Fisher's model of barrier failure by grain-boundary diffusion

1. Geometry and premises

A barrier film of thickness h separates a metal from a dielectric. Its grains are columns, and the boundaries between them run straight from the metal face, y = 0, to the far face, y = h. Each boundary is a uniform slab of width δ with diffusivity Db. The grains have the diffusivity D, with D < Db. Both diffusivities are independent of concentration. The distance from a slab face into the adjoining grain is ξ. All concentrations are numbers of metal atoms per unit volume, and a flux is positive in the direction of increasing coordinate.

The premises are these.

(a) The film is empty at t = 0. From then on the metal holds the concentration at y = 0 at the constant value C0.
(b) The concentration Cb(y, t) is uniform across the slab, and it is continuous into the grain at ξ = 0.
(c) A grain receives metal through the slab face, and inside the grain the metal moves along ξ. Diffusion along y inside the grain and direct entry through the face y = 0 are left out.
(d) The columns are wide enough for each grain to count as a half-space ξ > 0.
(e) The change of the amount stored in the slab is left out of the slab's balance.
(f) The leakage at time t is calculated as if the slab had held its present concentration since t = 0. This is Fisher's closure.
(g) The columnar medium continues unchanged beyond y = h. The barrier fails when the boundary concentration at y = h reaches a critical value Cc.

The failure criterion enters through

f = Cc/C0, with 0 < f < 1, and L = ln(1/f).

Section 6 replaces premise (g) by a blocking far face, and Section 7 removes premise (f).

2. Leakage into a grain

By (c) and (d), the concentration C(ξ, t) in the grain at a given depth y obeys

∂C/∂t = D ∂²C/∂ξ², C(ξ, 0) = 0, C(0, t) = Cb, C → 0 for ξ → ∞. (1)

By (f), Cb is treated as constant in this problem. The solution is

C = Cb erfc(η), η = ξ/(2√(Dt)). (2)

To verify it, use d erfc(η)/dη = −(2/√π) exp(−η²) and ∂η/∂t = −η/(2t). The left side of (1) becomes

∂C/∂t = Cb η exp(−η²)/(√π t).

The first derivative along ξ is

∂C/∂ξ = −Cb exp(−η²)/√(πDt),

and a further derivative gives

∂²C/∂ξ² = Cb η exp(−η²)/(√π D t).

Multiplied by D, this equals ∂C/∂t. The initial and boundary conditions hold because erfc(0) = 1 and erfc(∞) = 0.

The flux leaving the slab through one face is −D ∂C/∂ξ at ξ = 0:

J = Cb √(D/(πt)). (3)

3. Balance in the boundary

Consider a piece of slab between y and y + dy, with unit length along the boundary plane. Its volume is δ dy. Diffusion along the slab brings in the net amount δ Db (∂²Cb/∂y²) dy per unit time. Two faces lose 2J dy. Hence

∂Cb/∂t = Db ∂²Cb/∂y² − 2J/δ. (4)

Premise (e) sets the left side to zero. With (3),

∂²Cb/∂y² = Cb/λ², 1/λ² = 2√(D/(πt))/(δ Db). (5)

Time appears here as a parameter, and the length λ is

λ(t) = [(δ Db/2) √(πt/D)]^(1/2). (6)

The general solution of (5) is a sum of exp(−y/λ) and exp(+y/λ). In the medium of premise (g) the concentration must stay bounded for y → ∞, which removes the growing term. The condition Cb(0, t) = C0 fixes the other:

Cb(y, t) = C0 exp(−y/λ) = C0 exp{−y [2√(D/(πt))/(δ Db)]^(1/2)}. (7)

The depth at which the boundary concentration equals a fixed fraction f of C0 is λL. Since λ is proportional to t^(1/4), so is this penetration depth. The slow growth comes from the leakage: the coefficient √(D/(πt)) falls as t^(−1/2), so λ² grows as t^(1/2).

4. What the solution requires of the premises

The result can be put back into the terms that were left out.

For premise (e), differentiate (7) with respect to time. Because dλ/dt = λ/(4t),

∂Cb/∂t = Cb (y/λ)/(4t).

Dividing by the leakage term 2J/δ of (4) gives the ratio of storage to leakage,

S = (y/λ) √π δ/(8√(Dt)). (8)

Premise (e) therefore requires S to be small at the depth of interest, y = h.

For the first part of premise (c), insert C = C0 exp(−y/λ) erfc(η) into the omitted term. It becomes

D ∂²C/∂y² = D C/λ² = (Dt/λ²)(C/t).

The ratio Dt/λ² has to be small. For the second part, metal entering a grain through the face y = 0 alone would produce the concentration C0 erfc(y/(2√(Dt))). At y = h this must be small compared with Cc.

For premise (d), let w be the column width. The profile (2) at the middle of a column, ξ = w/2, is Cb erfc(w/(4√(Dt))), which must be small compared with Cb.

5. Time to failure and its activation energy

Failure occurs when Cb(h, t) = Cc. By (7) this means h/λ = L, or h²/λ² = L². Inserting (5),

2h² √(D/(πt))/(δ Db) = L².

Solve for the square root of time:

√t = 2h² √(D/π)/(δ Db L²).

Squaring gives the failure time

t_f = 4 h⁴ D/(π δ² Db² L⁴). (9)

At fixed D, δ, Db and f, a film twice as thick lasts 2⁴ times as long. A larger Db shortens the time, whereas a larger D lengthens it, since the grains then drain the boundary faster.

Let both diffusivities follow Arrhenius laws,

D = D₀ exp(−Q/(kB T)), Db = Db₀ exp(−Qb/(kB T)),

and let h, δ, f and the prefactors be independent of temperature. Then (9) contains the temperature through

D/Db² = (D₀/Db₀²) exp[(2Qb − Q)/(kB T)].

Taking the logarithm of t_f and differentiating,

d ln t_f / d[1/(kB T)] = 2Qb − Q. (10)

The activation energy of the failure time is thus 2Qb − Q. It can be written as Qb − (Q − Qb), so for Q > Qb it lies below the activation energy of boundary diffusion itself.

6. A blocking far face

Suppose now that no metal leaves the boundary at y = h, so that ∂Cb/∂y = 0 there. Equation (5) still holds inside the film. The solution with Cb(0, t) = C0 is

Cb = C0 cosh((h − y)/λ)/cosh(h/λ). (11)

At the far face, Cb = C0/cosh(h/λ). The failure condition is therefore h/λ = arcosh(1/f), which takes the place of h/λ = L. The steps that led to (9) give

t_block = 4 h⁴ D/(π δ² Db² [arcosh(1/f)]⁴). (12)

The dependence on h, D, δ and Db is that of (9), and so is the activation energy. Since arcosh(u) = ln(u + √(u² − 1)) exceeds ln u for u > 1, the time is shorter than t_f. Metal that would have moved on into the continuing medium accumulates at the blocking face.

7. The scaling without Fisher's closure

The slab concentration at a given depth rises with time, and premise (f) ignores this history. To include it, keep the other premises and take the Laplace transform in time, with variable s and transforms marked by a hat. In the grain, (1) becomes s Ĉ = D ∂²Ĉ/∂ξ². Its bounded solution is Ĉ = Ĉb exp(−ξ√(s/D)), which gives the transformed flux

Ĵ = √(Ds) Ĉb. (13)

The slab balance without storage is δ Db ∂²Ĉb/∂y² = 2√(Ds) Ĉb. The transform of the constant C0 is C0/s, so

Ĉb = (C0/s) exp{−y [2√(Ds)/(δ Db)]^(1/2)}. (14)

In the inversion integral, substitute p = st and define

z = y [2√(D/t)/(δ Db)]^(1/2). (15)

Then Cb/C0 = G(z), with

G(z) = (1/(2πi)) ∫ exp(p − z p^(1/4)) dp/p, (16)

where the path runs upward to the right of the origin. The concentration depends on y and t through z alone, hence through y/t^(1/4). The t^(1/4) law therefore does not rest on Fisher's closure.

To evaluate G, place the branch cut of p^(1/4) along the negative real axis and fold the path around it. On the large arcs p^(1/4) has a positive real part, so exp(−z p^(1/4)) is bounded, and the arcs contribute nothing by Jordan's lemma. The small circle around the origin contributes 1. On the two edges of the cut p = r exp(±iπ), and p^(1/4) = r^(1/4) exp(±iπ/4). Combining the edges and setting r = v⁴ gives

G(z) = 1 − (4/π) ∫₀^∞ exp(−v⁴ − zv/√2) sin(zv/√2) dv/v. (17)

The product of exponential and sine is minus the imaginary part of exp(−zv exp(iπ/4)). Expanding this exponential in powers of zv and using ∫₀^∞ v^(n−1) exp(−v⁴) dv = Γ(n/4)/4 turns (17) into

G(z) = 1 + (1/π) Σ (−z)ⁿ Γ(n/4) sin(nπ/4)/n!, n = 1, 2, 3, … (18)

Integration term by term is allowed because the sum of the absolute values is bounded by (exp(zv) − 1) exp(−v⁴)/v, which is integrable.

The function exp(−a s^(1/4)) with a > 0 is the Laplace transform of a positive probability density in t, the one-sided stable density of index 1/4. Division by s integrates this density from 0 to t. Hence Cb rises with time at fixed depth, G falls with z, and G(z) = f has one root z_c. Setting y = h and z = z_c in (15) and solving for time gives

t_mem = 4 h⁴ D/(δ² Db² z_c⁴). (19)

Fisher's result (9) has the same form with π^(1/4) L in place of z_c. The closure changes the numerical factor but leaves the scaling and the activation energy 2Qb − Q unchanged.

8. Numerical illustration: copper and a columnar TiN barrier

Take a columnar TiN film of thickness h = 20 nm under copper at 600 °C. The transport parameters are assumed, so the times below belong to the model and are not measured properties of copper in TiN. The assumed values at this temperature are Db = 10⁻¹⁵ cm²/s and D = 10⁻¹⁷ cm²/s. Also assumed are a boundary width δ = 0.5 nm, a column width w = 30 nm and a critical ratio f = 0.2.

The criterion gives L = 1.61. Equation (9) then yields

t_f = 1.21 × 10⁴ s, or 3.37 hours.

At this time λ = 12.4 nm and √(Dt_f) = 3.48 nm. The checks of Section 4 give the following values:

- storage relative to leakage at y = h: S = 0.051;
- diffusion along y in the grains: Dt_f/λ² = 0.079;
- direct entry at depth h, relative to C0: 4.9 × 10⁻⁵, to be compared with f = 0.2;
- profile at the middle of a column, relative to Cb: 0.0023.

Each of the first two ratios is below one tenth. The direct entry is less than a hundredth of the critical concentration, and the mid-column value is less than a hundredth of the boundary concentration.

The other two versions of the model show what the premises contribute. With a blocking far face, (12) gives 0.820 hours. With the continuing medium but without Fisher's closure, the root of (18) is z_c = 1.79, and (19) gives 6.91 hours. For this criterion the closure shortens the calculated time by a factor of 2.05.

The boundary concentration at the far face reaches the critical ratio first with a blocking face, then in Fisher's model, and last when his closure is removed. The curves show Cb(h, t)/C0 against time for these three versions, with h = 20 nm, δ = 0.5 nm, Db = 10⁻¹⁵ cm²/s and D = 10⁻¹⁷ cm²/s held fixed. Each crossing with the horizontal line at f = 0.2 marks a failure time.

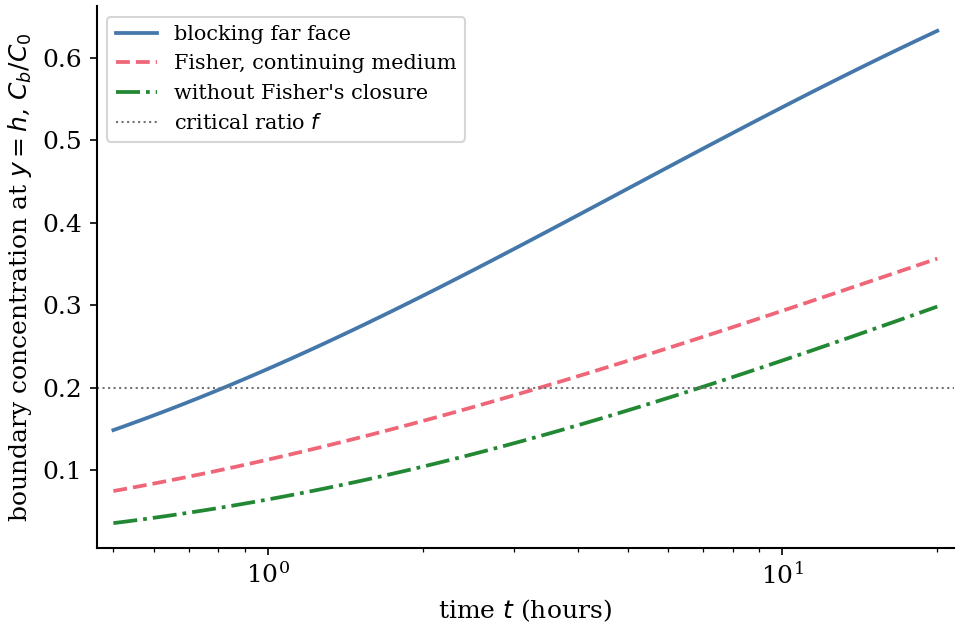

For the temperature dependence, assume Qb = 1.5 eV and Q = 2.0 eV. The activation energy of the failure time is then 2Qb − Q = 1.0 eV. Lowering the temperature to 550 °C multiplies t_f by

exp{[(2Qb − Q)/kB](1/T₂ − 1/T₁)} = 2.24,

where T₁ and T₂ are the absolute temperatures before and after the change. Fisher's failure time becomes 7.56 hours.